# Breakdown voltage of a depleted drift layer carrying saturated current

## Result

A vertical fin transistor at high drain bias drops voltage across a lightly doped n layer of thickness $W$. Let the layer be fully depleted and let it carry an electron current of density $J$ at saturated speed $v$. If breakdown means that the largest field in the layer reaches a fixed value $E_c$, the voltage across the layer at breakdown is

$$V_B(J)=E_cW-\frac{W^2}{2\varepsilon}\left|\,qN-\frac{J}{v}\right| .$$

The formula holds while

$$\left|\,qN-\frac{J}{v}\right|W\le \varepsilon\,(E_c-F_s),$$

where $F_s$ is the field above which the electron speed equals $v$. In the idealised case $F_s=0$ the condition becomes $|qN-J/v|\,W\le\varepsilon E_c$. Without multiplication feedback the largest breakdown voltage is $E_cW$, reached at $J=qNv$.

The page derives this twice. Route 1 integrates Gauss's law from point to point. Route 2 fixes the voltage first and adds up the fields of charged sheets, with the electrons counted by their transit time.

## Conventions and model

- The coordinate $x$ runs from the fin side of the drift layer, $x=0$, to the $n^+$ drain contact, $x=W$. Electrons travel towards $+x$.
- $q>0$ is the elementary charge, and $J\ge0$ is the magnitude of the current density. The conventional current points towards $-x$.
- $\phi$ is the electrostatic potential and $F=d\phi/dx$. The electric field component is $E_x=-F$, so $F>0$ drives electrons towards the drain.
- $V=\phi(W)-\phi(0)=\int_0^W F\,dx$ is the voltage across the drift layer alone. Voltage dropped in the fin and in the contacts is not part of it.
- $N$ is the density of ionised donors, uniform in the layer, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity for a field along $x$.
- "Fully depleted" means that the field is positive throughout the interior of the layer and that the electrons present are those in transit.
- $N$, $v$ and $E_c$ are constants. They do not depend on $J$, so self-heating is outside the model.

The combination that governs everything is the net charge density

$$\rho=qN-\frac{J}{v}.$$

It is positive at low current, zero at $J=qNv$, and negative above that current.

The numerical example is a $\beta$-Ga₂O₃ layer whose normal lies along $a^*$. Its static dielectric constant in that direction is 10.2 at room temperature (compiled value, Gopalan 2020). The other parameters are assumed: $W$ = 10 µm, $N$ = 10¹⁶ cm⁻³, $v$ = 10⁷ cm/s, $E_c$ = 4 × 10⁶ V/cm and $F_s$ = 2 × 10⁵ V/cm. All voltages and currents below are therefore results of this model layer.

The plane $x=0$ is placed far enough below the fins for the current to be taken as uniform across the device. If the fins have width $b$ and repeat with pitch $p$, current conservation makes the current density inside a fin $Jp/b$. The $J$ on this page is the smaller, averaged density in the drift layer.

## Route 1: integrate Gauss's law through the layer

**Step 1: electron density.** In the steady state, with no generation or recombination, the electron current is the same at every $x$. Each electron moves at speed $v$, so $J=qnv$ and

$$n=\frac{J}{qv}.$$

Both $J$ and $v$ are uniform, hence $n$ is uniform too.

**Step 2: slope of the field.** The charge density is that of the donors minus that of the electrons, $q(N-n)=\rho$. Gauss's law reads $\varepsilon\,dE_x/dx=\rho$. With $E_x=-F$ this becomes

$$\frac{dF}{dx}=-\frac{\rho}{\varepsilon}.$$

The right-hand side is constant, so $F$ is a straight line. A straight line on an interval takes its largest value at an end, and the sign of $\rho$ decides which end.

**Step 3: low current, $J<qNv$.** Here $\rho>0$ and the field falls towards the drain. The peak is at the fin side, and breakdown sets $F(0)=E_c$:

$$F(x)=E_c-\frac{\rho x}{\varepsilon}.$$

Integration over the layer gives

$$V_B=\int_0^W\left(E_c-\frac{\rho x}{\varepsilon}\right)dx=E_cW-\frac{\rho W^2}{2\varepsilon}.$$

**Step 4: high current, $J>qNv$.** Now $\rho<0$. The electrons in transit outnumber the donors, and the field rises towards the drain. The peak is at the drain contact, and breakdown sets $F(W)=E_c$:

$$F(x)=E_c-\frac{|\rho|\,(W-x)}{\varepsilon}.$$

Its slope is $+|\rho|/\varepsilon=-\rho/\varepsilon$, as Step 2 requires. Integration gives

$$V_B=\int_0^W\left(E_c-\frac{|\rho|(W-x)}{\varepsilon}\right)dx=E_cW-\frac{|\rho|W^2}{2\varepsilon}.$$

**Step 5: balanced current, $J=qNv$.** With $\rho=0$ the field is flat at $E_c$, and $V_B=E_cW$. The three cases combine into

$$V_B=E_cW-\frac{|\rho|W^2}{2\varepsilon}.$$

**Step 6: range.** In both sloping cases the smallest field sits at the end opposite the peak:

$$F_{\min}=E_c-\frac{|\rho|W}{\varepsilon}.$$

Step 1 used the speed $v$ at every $x$, which requires $F_{\min}\ge F_s$. Rearranged, this is $|\rho|W\le\varepsilon(E_c-F_s)$. If the speed is taken as $v$ for every positive field, then $F_s=0$ and the bound is $|\rho|W\le\varepsilon E_c$. At equality the field vanishes on a single end plane, which adds nothing to the integrals. At $J=0$ no electron speed enters, and the requirement $F_{\min}\ge0$ suffices.

**Step 7: maximum.** Whatever the shape of the field, $F\le E_c$ implies

$$V=\int_0^W F\,dx\le E_cW.$$

For a continuous field, equality requires $F=E_c$ at every $x$. Then $dF/dx=0$, so $\rho=0$ and $J=qNv$. This argument does not use the range in Step 6, so no current outside that range gives a larger breakdown voltage.

### Numbers for the model layer

The balancing current density is $qNv$ = 1.60 × 10⁴ A/cm². The table lists the fields at the two ends and the breakdown voltage for five currents.

| $J/(qNv)$ | $J$ (A/cm²) | $F(0)$ (V/cm) | $F(W)$ (V/cm) | $V_B$ (V) |
|---|---|---|---|---|
| 0 | 0 | 4 × 10⁶ | 2.23 × 10⁶ | 3110 |
| 1/2 | 8010 | 4 × 10⁶ | 3.11 × 10⁶ | 3560 |
| 1 | 1.60 × 10⁴ | 4 × 10⁶ | 4 × 10⁶ | 4000 |
| 3/2 | 2.40 × 10⁴ | 3.11 × 10⁶ | 4 × 10⁶ | 3560 |
| 2 | 3.20 × 10⁴ | 2.23 × 10⁶ | 4 × 10⁶ | 3110 |

The first and last rows have equal breakdown voltages because $V_B$ depends on $|\rho|$, and $\rho$ changes from $qN$ to $-qN$ between them. The field profile is mirrored, so the place where breakdown starts moves from the fin side to the drain contact.

As the current rises, the field line turns from falling towards the drain, through flat at $J=qNv$, to rising towards the drain, while its largest value stays at $E_c$. The lines are the profiles $F(x)$ at breakdown for the five currents of the table, with $W$ = 10 µm, $N$ = 10¹⁶ cm⁻³, $v$ = 10⁷ cm/s, $E_c$ = 4 × 10⁶ V/cm and $\varepsilon_r$ = 10.2 held fixed. The area under each line, counted from $F=0$, is the breakdown voltage $V_B$, which is largest for the flat profile.

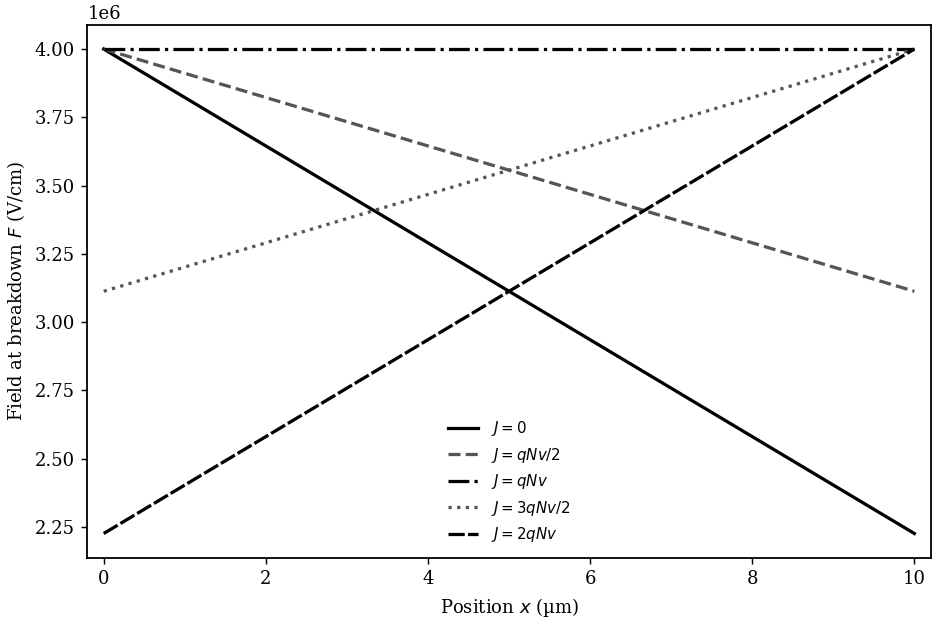

For this layer $qNW<\varepsilon(E_c-F_s)$, so the range starts at zero current. It ends at

$$J_{\text{top}}=v\left[qN+\frac{\varepsilon(E_c-F_s)}{W}\right],$$

which is 5.03 × 10⁴ A/cm². There the field runs from $F_s$ at the fin side to $E_c$ at the drain. The breakdown voltage is the mean of these fields times the thickness, $W(E_c+F_s)/2$ = 2100 V.

## Route 2: fix the voltage and add charged sheets

This route starts from the field of one charged sheet. It treats $V$ as given and asks for the field at each point. No differential equation is solved, and the electron density is never introduced.

**Step 1: one sheet at fixed voltage.** Place a sheet of charge $\sigma$ per area at $x=s$ inside the layer. By symmetry its own field points away from it with magnitude $\sigma/(2\varepsilon)$ on each side. In terms of $F=-E_x$ this is

$$+\frac{\sigma}{2\varepsilon}\ \ (x<s),\qquad -\frac{\sigma}{2\varepsilon}\ \ (x>s).$$

The voltage of this field across the layer is

$$\frac{\sigma}{2\varepsilon}\,s-\frac{\sigma}{2\varepsilon}(W-s)=\frac{\sigma(2s-W)}{2\varepsilon}.$$

All charges outside the layer, in the contact and on the fin side, are taken to lie in planes parallel to it. The field of each such plane is uniform inside the layer. Together they add one uniform field, and the applied voltage fixes its value.

Assign to the sheet that part of the uniform field which cancels the sheet's voltage, namely $-\sigma(2s-W)/(2\varepsilon W)$. The sheet with its assigned part then produces

$$F_\sigma(x)=\frac{\sigma}{\varepsilon}\,\frac{W-s}{W}\ \ (x<s),\qquad F_\sigma(x)=-\frac{\sigma}{\varepsilon}\,\frac{s}{W}\ \ (x>s).$$

Two checks confirm the pair. The voltage is $\frac{\sigma}{\varepsilon W}\left[(W-s)s-s(W-s)\right]=0$, and the drop in $F$ across the sheet is $\sigma/\varepsilon$.

Every sheet in the layer now contributes zero voltage. What remains of the uniform outer field must supply the whole of $V$, so it equals $V/W$.

**Step 2: donors.** Divide the donor charge into sheets $qN\,ds$. A point $x$ lies to the left of the sheets with $s>x$ and to the right of those with $s<x$. The donors therefore contribute

$$F_D(x)=\frac{qN}{\varepsilon W}\left[\int_x^W(W-s)\,ds-\int_0^x s\,ds\right].$$

The bracket equals $\frac12\left[(W-x)^2-x^2\right]=W\left(\frac W2-x\right)$, hence

$$F_D(x)=\frac{qN}{\varepsilon}\left(\frac W2-x\right).$$

**Step 3: electrons as packets in transit.** During a short time $d\theta$ the charge $-J\,d\theta$ per area enters at $x=0$. A packet of age $\theta$ is at $s=v\theta$, and it leaves at age $W/v$. At any instant the layer holds one packet of each age between $0$ and $W/v$.

Packets older than $x/v$ have passed the point $x$, and younger ones have not reached it. With the sheet fields of Step 1,

$$F_J(x)=-\frac{J}{\varepsilon W}\left[\int_{x/v}^{W/v}(W-v\theta)\,d\theta-\int_0^{x/v}v\theta\,d\theta\right].$$

The two integrals are $(W-x)^2/(2v)$ and $x^2/(2v)$, so

$$F_J(x)=-\frac{J}{\varepsilon v}\left(\frac W2-x\right).$$

Each departing packet is replaced by its successor, so the total charge arrangement is constant in time. This is why the static permittivity applies to the sum, although each packet moves.

**Step 4: total field.** Adding the three parts gives

$$F(x)=\frac VW+\frac1\varepsilon\left(qN-\frac Jv\right)\left(\frac W2-x\right).$$

At the middle of the layer the charge term vanishes for every current, and the field there is $V/W$. The values at the ends are

$$F(0)=\frac VW+\frac{\rho W}{2\varepsilon},\qquad F(W)=\frac VW-\frac{\rho W}{2\varepsilon}.$$

**Step 5: breakdown.** Since $|W/2-x|\le W/2$, no interior field exceeds the larger end value:

$$F_{\max}=\frac VW+\frac{|\rho|W}{2\varepsilon}.$$

The absolute value enters as the larger of two numbers, without separate treatment of low and high current. At fixed $J$, $F_{\max}$ rises steadily with $V$, so breakdown is reached at one voltage. Setting $F_{\max}=E_c$ and solving for $V$ gives

$$V_B=E_cW-\frac{W^2}{2\varepsilon}\left|\,qN-\frac Jv\right|.$$

**Step 6: range and maximum.** The smaller end value at breakdown is

$$F_{\min}=\frac{V_B}{W}-\frac{|\rho|W}{2\varepsilon}=E_c-\frac{|\rho|W}{\varepsilon}.$$

The packets were given speed $v$ throughout, so $F_{\min}\ge F_s$ is required. This is the stated range. Within it, $V_B$ equals $E_cW$ minus a non-negative term, which vanishes at $J=qNv$. There the donor and packet fields cancel at every $x$, leaving the uniform field $V/W$.

### Using the result as a current window

Suppose the layer must withstand a voltage $V_r$ with $W(E_c+F_s)/2\le V_r<E_cW$. Solving $V_B\ge V_r$ for the current gives

$$|J-qNv|\le\Delta J,\qquad \Delta J=\frac{2\varepsilon v\,(E_cW-V_r)}{W^2}.$$

For $V_r$ = 3500 V the model layer has $\Delta J$ = 9030 A/cm². The permitted current densities run from 6990 to 2.51 × 10⁴ A/cm². The lower limit is positive because the required voltage exceeds the zero-current value $V_B(0)$.

The same condition can be read with the doping as the variable. At a prescribed $J$, the breakdown voltage is largest for $N=J/(qv)$, where the donors balance the electrons in transit.

The balance also places a demand on the fins. Assume a pitch of 1 µm, a fin width of 0.25 µm and an electron speed in the fin of at most $v$. At $J=qNv$ the fin current density is $qNv\,p/b$, so the mean electron density across the fin must be at least $Np/b$ = 4.00 × 10¹⁶ cm⁻³.

## What each route assumes

### Shared premises

Both routes take a planar layer with uniform $\varepsilon$, fully ionised donors, steady current and a fixed breakdown field. Both also use the following two premises.

**Saturated speed everywhere.** Suppose instead that the speed is a function $u(F)$. Route 1 then has to solve

$$\frac{dF}{dx}=-\frac1\varepsilon\left[qN-\frac{J}{u(F)}\right],$$

whose slope varies with the field. In Route 2 the packet positions obey $ds/d\theta=u(F(s))$. They depend on the field that the packets help to produce, so positions and field must be found together.

**No multiplication feedback.** Let impact ionisation create $G$ electron–hole pairs per volume and time, and let the holes move towards $-x$ at constant speed $v_p$. With electron and hole current densities $J_n$ and $J_p$, continuity gives $dJ_n/dx=qG$ and $dJ_p/dx=-qG$. The charge density becomes $\rho=qN-J_n/v+J_p/v_p$, and Gauss's law yields

$$\frac{d^2F}{dx^2}=\frac{qG}{\varepsilon}\left(\frac1v+\frac1{v_p}\right)\ge0.$$

The profile is then convex and lies on or below the straight line between its end values. Hence $V\le W[F(0)+F(W)]/2$. The formula for $V_B$ rests on equality here, which is why it requires the generated carriers to be left out of the space charge.

### Route 1

Route 1 needs Gauss's law at each point and the local relation $J=qnv$. It needs no statement about charges outside the layer, because the breakdown condition supplies the one integration constant. It does need to know where the peak is before that constant can be set, hence the separate cases.

The relation $J=qnv$ leaves out diffusion. The resulting $n$ is uniform, so a diffusion current proportional to $dn/dx$ would vanish for this solution.

### Route 2

Route 2 needs linear superposition, so $\varepsilon$ must not depend on the field. It also takes the charges outside the layer to lie in parallel planes, which makes their field inside uniform. The current enters through the charge supplied per time and the age of each packet. The packets keep their order and do not spread.

The voltage is an input from the start. The route therefore also gives the field below breakdown, as long as the smallest field satisfies $V/W-|\rho|W/(2\varepsilon)\ge F_s$, or $\ge0$ at $J=0$.

### Where the two routes meet when the charge is not uniform

Let the doping vary with $x$ such that $\rho(x)\ge0$ throughout, with the other premises kept. The field then falls towards the drain and the peak is at $x=0$. Route 1 gives

$$V_B=\int_0^W\left[E_c-\frac1\varepsilon\int_0^x\rho(s)\,ds\right]dx=E_cW-\frac1\varepsilon\int_0^W(W-s)\,\rho(s)\,ds,$$

where the last step exchanges the order of integration. Route 2 adds the sheet fields at $x=0$:

$$F(0)=\frac VW+\frac1{\varepsilon W}\int_0^W(W-s)\,\rho(s)\,ds.$$

Setting $F(0)=E_c$ gives the same voltage. The factor $W-s$ shows that positive charge near the fin side lowers $V_B$ more than equal charge near the drain. For uniform $\rho$ the integral is $\rho W^2/2$, and the low-current branch of the result returns.